\section*{Determinant formula for two-time charge measurement}

\subsection*{1. Statement}

Let fermions occupy a one-particle space of finite dimension $d$. The operators $c_i^\dagger$ and $c_i$ create and remove a fermion in the orthonormal orbital $i$. A one-particle matrix $A$ defines the bilinear
\begin{equation}
\hat A=\sum_{ij}c_i^\dagger A_{ij}c_j .
\label{eq:bilinear}
\end{equation}
Hats mark operators on Fock space; letters without a hat are $d\times d$ matrices, and $1$ is the unit matrix.

The counted region is described by the projector $Q$ on its orbitals, so $\hat Q$ is the number of electrons in the region. It is measured projectively at time $0$, with outcome $q$, and again at time $t$, with outcome $q'$. The generating function of the change is
\begin{equation}
Z(\chi)=\sum_{q,q'}e^{i\chi(q'-q)}\,p(q,q'),
\label{eq:Zdef}
\end{equation}
where $p(q,q')$ is the joint probability and $\chi$ is real. A positive change $q'-q$ is a gain of electrons by the region; its charge then changes by $-e(q'-q)$, with $e>0$.

The premises are as follows.
\begin{itemize}
\item Between the measurements the Hamiltonian is a number-conserving bilinear, constant or piecewise constant in time. The one-particle evolution matrix is $U$ and the Fock-space evolution operator is $\hat{\mathcal U}$.
\item The initial occupation matrix $n_{ij}=\langle c_j^\dagger c_i\rangle$ commutes with $Q$. There is then an orthonormal basis $\varphi_k$ with $n\varphi_k=n_k\varphi_k$ and $Q\varphi_k=q_k\varphi_k$, where $0\le n_k\le 1$ and $q_k$ is 0 or 1.
\item The initial state is Gaussian: with $\hat N_k$ the number operator of $\varphi_k$,
\begin{equation}
\hat\rho=\prod_k\left[n_k\hat N_k+(1-n_k)(1-\hat N_k)\right].
\label{eq:rho}
\end{equation}
\end{itemize}

Under these premises
\begin{equation}
Z(\chi)=\det\left[1-n+n\,e^{i\chi U^\dagger QU}e^{-i\chi Q}\right].
\label{eq:main}
\end{equation}
With $D=U^\dagger QU-Q$, the mean and the variance of the change are
\begin{equation}
\langle q'-q\rangle=\mathrm{Tr}\,[nD],\qquad
\mathrm{Var}(q'-q)=\mathrm{Tr}\,[nD(1-n)D].
\label{eq:cumulants}
\end{equation}

\subsection*{2. Result for a dimer with one electron}

The model system consists of two tunnel-coupled semiconductor quantum dots, each with one spin-polarised orbital. The orbital energies are equal and set to zero, and the one-particle Hamiltonian is
\begin{equation}
H=-J\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad J>0 .
\label{eq:H}
\end{equation}
The counted region is dot 2. For a Gaussian initial state with $n=\mathrm{diag}(n_1,n_2)$, formula \eqref{eq:main} becomes
\begin{equation}
Z(\chi)=1+n_1(1-n_2)\mathcal T\,(e^{i\chi}-1)+n_2(1-n_1)\mathcal T\,(e^{-i\chi}-1),
\label{eq:dimerZ}
\end{equation}
with
\begin{equation}
\mathcal T=\sin^2\theta,\qquad \theta=\frac{Jt}{\hbar}.
\label{eq:T}
\end{equation}
One electron placed on dot 1 has $n_1=1$ and $n_2=0$, so
\begin{equation}
Z(\chi)=1-\mathcal T+\mathcal T e^{i\chi}.
\label{eq:oneelectron}
\end{equation}
The region gains one electron with probability $\mathcal T$ and none with probability $1-\mathcal T$.

For a hopping $J$ of 1 meV and a measurement interval $t$ of 0.4 ps, the angle is $\theta=$ 0.608 rad. The transfer probability, which is also the mean change, is 0.326, and the variance $\mathcal T(1-\mathcal T)$ is 0.220. The probability first reaches 1 at $t=\pi\hbar/(2J)$, which is 1.03 ps.

How do the mean and the variance of the change depend on the measurement interval? The plot shows both for one electron placed on dot 1, with the hopping $J$ held at 1 meV. The variance is largest where the mean is $\frac12$, and it vanishes at $t=\pi\hbar/(2J)$, where the transfer is certain.

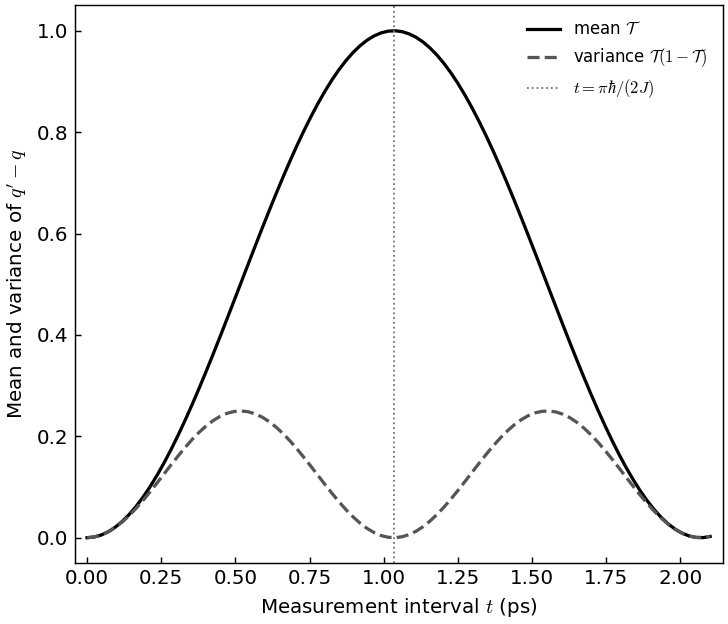

\subsection*{3. First derivation: operator products and a Fock-space trace}

\textbf{Step 1: reduction to one trace.} Let $\hat\Pi_q$ project on the eigenspace of $\hat Q$ with eigenvalue $q$. The joint probability is
\begin{equation}
p(q,q')=\mathrm{Tr}\left[\hat\Pi_{q'}\,\hat{\mathcal U}\,\hat\Pi_q\hat\rho\,\hat\Pi_q\,\hat{\mathcal U}^\dagger\right].
\label{eq:joint}
\end{equation}
In the basis $\varphi_k$ one has $\hat Q=\sum_k q_k\hat N_k$, which commutes with the state \eqref{eq:rho}. Hence $\hat\Pi_q\hat\rho\hat\Pi_q=\hat\rho\hat\Pi_q$. The sums over outcomes turn the projectors into exponentials, and cyclic permutation gives
\begin{equation}
Z(\chi)=\mathrm{Tr}\left[\hat\rho\;\hat{\mathcal U}^\dagger e^{i\chi\hat Q}\,\hat{\mathcal U}\;e^{-i\chi\hat Q}\right].
\label{eq:trace}
\end{equation}

\textbf{Step 2: products of exponentials.} For a one-particle vector $v$ write $c^\dagger(v)=\sum_i v_ic_i^\dagger$. The anticommutation relations give $[\hat A,c^\dagger(v)]=c^\dagger(Av)$. Therefore
\begin{equation}
e^{\hat A}c^\dagger(v)=c^\dagger(e^Av)\,e^{\hat A},\qquad e^{\hat A}|0\rangle=|0\rangle .
\label{eq:push}
\end{equation}
For a matrix $G$ that is a product of matrix exponentials, let $\Gamma(G)$ be the Fock-space operator with
\begin{equation}
\Gamma(G)c^\dagger(v)=c^\dagger(Gv)\Gamma(G),\qquad \Gamma(G)|0\rangle=|0\rangle .
\label{eq:gamma}
\end{equation}
These two rules fix its action on every product of creation operators applied to the vacuum, and such vectors span Fock space. By \eqref{eq:push}, $e^{\hat A}=\Gamma(e^A)$. Applying the rules twice gives
\begin{equation}
\Gamma(G)\Gamma(G')=\Gamma(GG').
\label{eq:group}
\end{equation}
The operator $\hat{\mathcal U}$ is a finite product of exponentials of bilinears, so $\hat{\mathcal U}=\Gamma(U)$. It follows that
\begin{equation}
\hat{\mathcal U}^\dagger e^{i\chi\hat Q}\,\hat{\mathcal U}\,e^{-i\chi\hat Q}=\Gamma(M),\qquad
M=U^\dagger e^{i\chi Q}U\,e^{-i\chi Q}.
\label{eq:M}
\end{equation}
Since $U$ is unitary, $U^\dagger e^{i\chi Q}U=e^{i\chi U^\dagger QU}$, and $M$ is the product of exponentials in \eqref{eq:main}.

\textbf{Step 3: the trace formula.} By Schur's theorem there is an orthonormal basis $v_1,\dots,v_d$ in which $G$ is upper triangular, with its eigenvalues $g_k$ on the diagonal:
\begin{equation}
Gv_k=g_kv_k+\sum_{j<k}G_{jk}v_j .
\label{eq:schur}
\end{equation}
Take the Fock state in which the vectors $v_k$ with $k$ in a set $S$ are filled. The operator $\Gamma(G)$ replaces each $v_k$ by $Gv_k$. A term that contributes to the diagonal matrix element must replace each $k$ in $S$ by some $j\le k$ such that the new labels again fill $S$. The smallest label has no smaller partner in $S$ and stays in place; the next one then stays too, and so on through the set. The diagonal element is thus $\prod_{k\in S}g_k$. Summing over all sets gives
\begin{equation}
\mathrm{Tr}\,\Gamma(G)=\sum_S\prod_{k\in S}g_k=\prod_{k=1}^{d}(1+g_k)=\det(1+G).
\label{eq:traceformula}
\end{equation}
With \eqref{eq:group} this reads $\mathrm{Tr}[e^{\hat A}e^{\hat B}\cdots]=\det(1+e^Ae^B\cdots)$.

\textbf{Step 4: inserting the state.} Let $0<n_k<1$ for all $k$ at first. Since $\hat N_k$ has the eigenvalues 0 and 1,
\begin{equation}
n_k\hat N_k+(1-n_k)(1-\hat N_k)=(1-n_k)\left(\frac{n_k}{1-n_k}\right)^{\hat N_k}.
\label{eq:factor}
\end{equation}
The product over $k$ is
\begin{equation}
\hat\rho=\det(1-n)\,\Gamma\!\left((1-n)^{-1}n\right).
\label{eq:rhogamma}
\end{equation}
Equations \eqref{eq:trace}, \eqref{eq:M}, \eqref{eq:group} and \eqref{eq:traceformula} now give
\begin{equation}
Z(\chi)=\det(1-n)\,\det\left[1+(1-n)^{-1}nM\right]=\det\left[1-n+nM\right].
\label{eq:endA}
\end{equation}
For a fixed basis $\varphi_k$, both the trace \eqref{eq:trace} and the last determinant are polynomials in the $n_k$. They agree for $0<n_k<1$, hence by continuity also when some $n_k$ equal 0 or 1. This proves \eqref{eq:main}.

\subsection*{4. Second derivation: configurations and Slater determinants}

This derivation works with measured configurations and wave functions. It uses neither the operators $\Gamma$ nor the trace formula.

\textbf{Step 1: initial configurations.} Expanding the product \eqref{eq:rho} shows that the initial state is a mixture of Slater determinants. A determinant whose filled orbitals $\varphi_k$ form the set $S$ has the weight
\begin{equation}
w_S=\prod_{k\in S}n_k\prod_{k\notin S}(1-n_k).
\label{eq:weights}
\end{equation}
Each $\varphi_k$ is an eigenvector of $Q$, so the configuration $S$ has the definite count $q_S=\sum_{k\in S}q_k$. The first measurement returns $q_S$ and leaves this determinant unchanged.

\textbf{Step 2: transition probabilities.} Let $S$ contain $N$ orbitals. Because the Hamiltonian is a sum of one-particle terms, the $N$-particle evolution is $U\otimes\cdots\otimes U$. Let $R$ be another set of $N$ orbitals. Each Slater determinant is an antisymmetrised product with the factor $1/\sqrt{N!}$. The amplitude from $S$ to $R$ therefore contains a double sum over permutations divided by $N!$. The summand depends on the relative permutation, so one sum yields $N!$ and the other yields a determinant:
\begin{equation}
\langle R|\,U\otimes\cdots\otimes U\,|S\rangle=\det U_{RS}.
\label{eq:amplitude}
\end{equation}
Here $U_{RS}$ is the block of $U$, written in the basis $\varphi_k$, with rows in $R$ and columns in $S$. The final configuration $R$ has the count $q_R$. The determinants labelled by $R$ form an orthonormal basis of the $N$-fermion space, so the second measurement gives the count $q'$ with the probability
\begin{equation}
p(q'|S)=\sum_{R:\,q_R=q'}|\det U_{RS}|^2 .
\label{eq:conditional}
\end{equation}

\textbf{Step 3: sum over final configurations.} In this basis $e^{i\chi Q}$ is diagonal, and $e^{i\chi q_R}$ is the determinant of its block on $R$. The Cauchy--Binet theorem gives
\begin{equation}
\sum_R e^{i\chi q_R}|\det U_{RS}|^2
=\sum_R\det(U^\dagger)_{SR}\,\det(e^{i\chi Q})_{RR}\,\det U_{RS}
=\det\left(U^\dagger e^{i\chi Q}U\right)_{SS}.
\label{eq:cb}
\end{equation}
The first outcome contributes $e^{-i\chi q_S}=\det(e^{-i\chi Q})_{SS}$. Multiplication by a diagonal matrix from the right rescales columns, so the two factors combine into $\det M_{SS}$, with
\begin{equation}
M=U^\dagger e^{i\chi Q}U\,e^{-i\chi Q}=e^{i\chi U^\dagger QU}e^{-i\chi Q}.
\label{eq:MB}
\end{equation}
Averaging over the initial configurations yields
\begin{equation}
Z(\chi)=\sum_S w_S\det M_{SS},
\label{eq:minors}
\end{equation}
where the empty set contributes a determinant equal to 1.

\textbf{Step 4: resummation.} In the basis $\varphi_k$, row $k$ of the matrix $1-n+nM$ is
\begin{equation}
(1-n_k)\,(\text{row }k\text{ of }1)+n_k\,(\text{row }k\text{ of }M).
\label{eq:rows}
\end{equation}
A determinant is linear in each row. Expand all rows, and let $S$ collect those for which the second term is chosen. The remaining rows are multiples of unit rows, and expansion along them leaves the principal minor $\det M_{SS}$. Thus
\begin{equation}
\det[1-n+nM]=\sum_S\prod_{k\notin S}(1-n_k)\prod_{k\in S}n_k\;\det M_{SS}.
\label{eq:expansion}
\end{equation}
By \eqref{eq:weights} the right-hand side is the sum \eqref{eq:minors}. This proves \eqref{eq:main} a second time, with $n_k=0$ and $n_k=1$ included from the start.

\subsection*{5. Proof of the cumulants and of the dimer result}

Write $Q_t=U^\dagger QU$, so that $D=Q_t-Q$. To second order in $\chi$,
\begin{equation}
M-1=i\chi D+\tfrac12(i\chi)^2\left(Q_t^2-2Q_tQ+Q^2\right)+\dots
\label{eq:Mexp}
\end{equation}
Since $n$ commutes with $Q$, $\mathrm{Tr}[nQ_tQ]=\mathrm{Tr}[nQQ_t]$. Under the trace with $n$, the bracket can therefore be replaced by $D^2$. Inserting this in $\ln\det(1+X)=\mathrm{Tr}X-\frac12\mathrm{Tr}X^2+\dots$ with $X=n(M-1)$ gives
\begin{equation}
\ln Z=i\chi\,\mathrm{Tr}[nD]+\tfrac12(i\chi)^2\,\mathrm{Tr}\left[nD^2-nDnD\right]+\dots
\label{eq:lnZ}
\end{equation}
The coefficients of $i\chi$ and $(i\chi)^2/2$ are the mean and the variance in \eqref{eq:cumulants}.

For the dimer, \eqref{eq:H} gives
\begin{equation}
U=e^{-iHt/\hbar}=\begin{pmatrix}\cos\theta&i\sin\theta\\ i\sin\theta&\cos\theta\end{pmatrix}.
\label{eq:U}
\end{equation}
With $Q=\mathrm{diag}(0,1)$ the diagonal elements of $M$ are
\begin{equation}
M_{11}=1-\mathcal T+\mathcal Te^{i\chi},\qquad M_{22}=1-\mathcal T+\mathcal Te^{-i\chi},
\label{eq:Mdiag}
\end{equation}
and $\det M=e^{i\chi}e^{-i\chi}=1$. The four sets $S$ in \eqref{eq:expansion} contribute
\begin{equation}
Z=(1-n_1)(1-n_2)+n_1(1-n_2)M_{11}+n_2(1-n_1)M_{22}+n_1n_2 .
\label{eq:foursets}
\end{equation}
The four weights add up to 1, which turns this into \eqref{eq:dimerZ}.

\subsection*{6. What each route assumes}

\textbf{Common premises.} Both routes assume a finite one-particle space, projective measurements, number-conserving bilinear evolution, a Gaussian initial state and $[n,Q]=0$. Neither proof uses $Q^2=Q$. Formula \eqref{eq:main} therefore holds for any Hermitian $Q$ that commutes with $n$, with the real eigenvalues $q_k$ in place of 0 and 1.

\textbf{First route.} Commutation enters in Step 1, where it removes the projectors around $\hat\rho$. The Gaussian form enters in \eqref{eq:rhogamma}, which writes the state as a multiple of an operator $\Gamma$. That step requires $0<n_k<1$. The electron placed on dot 1 has occupations 1 and 0, so this route reaches it by continuity.

\textbf{Second route.} Commutation supplies initial configurations with definite counts. The Gaussian form enters in the resummation, through the product weights \eqref{eq:weights}. Up to \eqref{eq:minors} the derivation holds for any weights $w_S\ge0$ that add up to 1.

\textbf{A state that is not Gaussian.} Let the dimer hold one electron, on dot 1 or on dot 2 with probability $\frac12$ each. Then \eqref{eq:minors} gives
\begin{equation}
Z=\tfrac12(M_{11}+M_{22})=1-\mathcal T(1-\cos\chi),
\label{eq:mixture}
\end{equation}
and the region gains an electron with probability $\mathcal T/2$, which is 0.163 for the values of Section 2. The occupation matrix is $n=\mathrm{diag}(\frac12,\frac12)$. Inserted in \eqref{eq:main}, it would give $\mathcal T/4$, or 0.0815. That number belongs to the Gaussian state with the same $n$, which holds zero, one or two electrons with probabilities $\frac14$, $\frac12$ and $\frac14$. The occupation matrix alone does not fix the counting statistics.

\textbf{A state that does not commute with $Q$.} Put the electron in the superposition $(\varphi_1+\varphi_2)/\sqrt2$ of the two dot orbitals. All elements of $n$ equal $\frac12$, and the determinant in \eqref{eq:main} becomes
\begin{equation}
1-(\mathcal T+i\sin\theta\cos\theta)(1-\cos\chi).
\label{eq:coherent}
\end{equation}
The coefficient of $e^{i\chi}$ is $(\mathcal T+i\sin\theta\cos\theta)/2$. For the values of Section 2 its imaginary part is 0.234, so it is not a probability. The first measurement turns the superposition into the equal mixture above, and the two-time generating function is \eqref{eq:mixture}.